Finding the defect behind dopant diffusion from pressure and strain data

1. The question

A dopant diffuses in a (001) film of a cubic elemental semiconductor. It moves by pairing with a point defect, and that defect is either a vacancy or a self-interstitial. The task is to find out which, using measurements of how the diffusivity D responds to stress. The film is a model system.

Premises:
• The free (001) surface is the source and sink of defects and keeps them in equilibrium.
• A small fraction x of the dopant atoms is paired with a defect and mobile. The pairs make uncorrelated jumps of length a along the cube axes.
• The relaxation around a pair is isotropic.
• ln D is linear in stress over the range of the data.
• Lengths are counted in the unstrained lattice, so a doesn't change with stress.

Conventions: stress σ_ij and strain ε are positive in tension. Pressure p is positive in compression, so hydrostatic pressure means σ_ij = −p δ_ij. Repeated indices are summed. The film has equal in-plane stresses σ₁₁ = σ₂₂ = Yε and σ₃₃ = 0, where ε is the in-plane strain and Y the biaxial modulus. Axis 3 is the film normal.

2. The data

The values below were made for the exercise and rounded as data are. All belong to T = 1100 K. Each D has an independent relative standard error r = 3 %.

Series P, hydrostatic pressure, D in nm²/s:
p = 0 GPa: 4.08
p = 1 GPa: 3.11
p = 2 GPa: 2.56
p = 3 GPa: 1.95
p = 4 GPa: 1.62

Series N and L, biaxial strain. N is diffusion along the film normal, L is diffusion in the plane along [100]. D in nm²/s:
ε = -0.50 %: N 1.86, L 1.56
ε = -0.25 %: N 2.64, L 2.57
ε = 0 %: N 4.05, L 3.93
ε = 0.25 %: N 6.02, L 6.26
ε = 0.50 %: N 8.56, L 10.3

Two properties of the model crystal are assumed: Y = 170 GPa with a relative standard error of 3 %, and a volume per atomic site Ω₀ = 20 Å³. The site volume enters the final comparison, not the fit. The thermometer, common to all series, has a standard error of 10 K.

3. From stress to jump rate

For pairs jumping at rate Γ in each of the two directions along an axis, the mean square displacement in time t is 2Γa²t per mobile atom. Hence D = x a² Γ.

The mobile fraction varies as x ∝ exp(−G_f/kT), with G_f the free energy of forming the pair. Transition-state theory gives Γ = (kT/h) exp(−G_m/kT), with G_m the free energy of migration. Stress does work on the shape change that accompanies each step, so the sum G = G_f + G_m obeys

V*_ij = −∂G/∂σ_ij.

This is the activation strain tensor. It has the dimension of a volume. With V*_ij constant,

D(σ) = D(0) exp(σ_ij V*_ij / kT).

Formation part. To make a vacancy, an atom leaves the interior and is added to the surface. The film grows along its normal, which contributes +Ω to the 33 element and nothing to the others. To make an interstitial, an atom is taken from the surface, which contributes −Ω. Write this surface term as m = +Ω for vacancies and m = −Ω for interstitials. Isotropic relaxation by a total volume V_r adds V_r/3 to each diagonal element.

Migration part. Going from the pair to the saddle point adds V∥ along the jump axis and V⊥ along each of the two axes across it. Here ∥ and ⊥ refer to the direction of transport, not to the film plane.

The diagonal elements (11, 22, 33) are therefore:
Normal transport: V_r/3 + V⊥, V_r/3 + V⊥, m + V_r/3 + V∥
In-plane transport along axis 1: V_r/3 + V∥, V_r/3 + V⊥, m + V_r/3 + V⊥

The surface term stays in the 33 element in both cases, because the same surface supplies the defects.

4. The Aziz relation

Under pressure, σ_ij V*_ij = −p V*, where V* is the trace of the tensor. Both transport directions have the same trace:

V* = −kT ∂ln D/∂p = m + V_r + V∥ + 2·V⊥.

Under biaxial strain the 33 element drops out. Define Q′ = −kT ∂ln D/∂ε at fixed temperature. If the prefactor of D doesn't depend on strain, Q′ is the change of activation energy per unit biaxial strain. For normal transport,

Q′_N/Y = −(2·V_r/3 + 2·V⊥).

Multiply by 3/2 and add V*. The relaxation volume cancels:

V* + (3/2) Q′_N/Y = m + (V∥ − V⊥).

This is the Aziz relation. Its right-hand side is ±Ω plus the anisotropy of the migration step, with + for vacancies and − for interstitials.

For in-plane transport,

Q′_L/Y = −(2·V_r/3 + V∥ + V⊥).

Subtracting this from the result for normal transport isolates the anisotropy:

(Q′_N − Q′_L)/Y = V∥ − V⊥.

5. What can be inferred

Set B_N = −Q′_N/Y and B_L = −Q′_L/Y, and use the parameters

W = V_r/3 + V⊥ and Δ = V∥ − V⊥.

The three measured volumes become

V* = m + 3·W + Δ
B_N = 2·W
B_L = 2·W + Δ

The determinant of this system is 2, so the solution is unique:

W = B_N/2
Δ = B_L − B_N
m = V* − B_N/2 − B_L

V_r and V⊥ can't be found separately. Raise V_r by 3c and lower both V∥ and V⊥ by c: every element of both tensors is unchanged, for any c. More data of these three kinds wouldn't remove this freedom.

6. Slopes and parameters

Each series has five points at equal spacing w. Number them 0 to 4. The least-squares slope of ln D is then

g = [2 ln(D₄/D₀) + ln(D₃/D₁)] / (10w).

The middle point affects the height of the line but not its slope. The data give:
g_P = −0.231 per GPa
g_N = 155 per unit strain
g_L = 187 per unit strain

Conversion uses V* = −kT g_P, B_N = kT g_N/Y and B_L = kT g_L/Y:
V* = 3.51 Å³
B_N = 13.9 Å³, or Q′_N = −14.7 eV per unit strain
B_L = 16.7 Å³, or Q′_L = −17.7 eV per unit strain

The parameters follow from section 5:
W = 6.93 Å³
Δ = 2.82 Å³
m = −20.1 Å³

The surface term is negative. Before calling the defect an interstitial, find out whether the errors could change that sign.

7. How the data errors carry through

First check the stated scatter. The three lines use 6 fitted constants for 15 points, which leaves 9 degrees of freedom. The root of the summed squared residuals of ln D divided by 9 is 2.41 %. This is below the stated r, so r is kept.

ln D, with D in nm²/s, is plotted against the in-plane strain ε for series N and L at T = 1100 K, together with the least-squares lines. The points of each series lie close to a straight line. The line for L is steeper than the line for N, and this difference in slope gives the positive Δ.

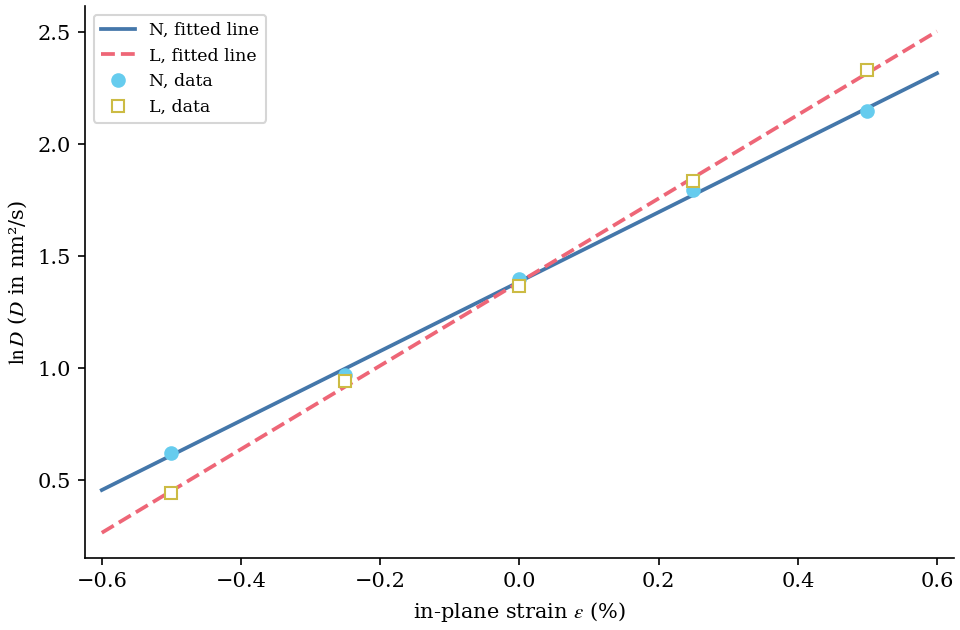

To first order, a relative error in D is an absolute error in ln D. The slope formula weights the five values of ln D by −2, −1, 0, 1, 2, all divided by 10w. Adding the squares gives the standard error of a slope:

u(g) = r / (√10 w).

Now write m in terms of what was measured:

m = −kT [g_P + (g_N/2 + g_L)/Y].

Its first-order change is

δm = m δT/T + (B_N/2 + B_L) δY/Y − kT δg_P − (kT/Y)(δg_N/2 + δg_L).

The slopes come from separate measurements, so their squared errors add. With w_P and w_ε the spacings in pressure and strain, the scatter in D contributes

u_D(m) = kT r √[1/(10 w_P²) + 1/(8 Y² w_ε²)].

The factor 1/8 is (1/4 + 1)/10, from the weights 1/2 and 1 of the two strain slopes. The three contributions to the error of m are:
Scatter in D: 0.41 Å³
Biaxial modulus: 0.71 Å³
Temperature: 0.18 Å³

Taking these as independent, the root of the summed squares is u(m) = 0.84 Å³. The modulus contributes most. Even with no scatter in D, the error would still be 0.73 Å³, so further diffusion runs alone can't bring it below that.

The other two parameters are treated the same way. Both are proportional to kT/Y, so they take over the relative errors of T and Y. The scatter in D adds kT r/(2√10 Y w_ε) to W and kT r/(√5 Y w_ε) to Δ, combined in quadrature. This gives u(W) = 0.28 Å³ and u(Δ) = 0.49 Å³.

Don't treat the errors of m and Δ as independent. With u_B the scatter error common to B_N and B_L, their covariance from the scatter is u_B²/2 − u_B² = −u_B²/2. A reading of B_L that is too high raises Δ and lowers m.

8. Reading the result

Summary:
m = -20.1 ± 0.8 Å³
W = 6.9 ± 0.3 Å³
Δ = 2.8 ± 0.5 Å³

A vacancy would require m = +Ω₀, which lies 48 standard errors away. An interstitial requires m = −Ω₀, and the inferred value agrees with that within one standard error. Within the premises, the dopant diffuses with self-interstitials. The magnitude of m is a separate check, since Ω₀ wasn't used in the fit.

The sign of V* would have misled you. Here V* is positive, so pressure slows diffusion, although forming the defect removes an atom from the surface. For an interstitial, V* = −Ω + 3·W + Δ, which is positive whenever 3·W + Δ exceeds Ω. In these data the relaxation and the saddle point together outweigh the surface term.

Suppose series L were missing. The Aziz relation would still give m + Δ = −17.3 Å³. An interstitial would then need Δ = 2.73 Å³, and a vacancy Δ = −37.3 Å³. If you can justify |Δ| < Ω on other grounds, the sign of the sum settles the defect type. Series L replaces that extra premise by a measurement.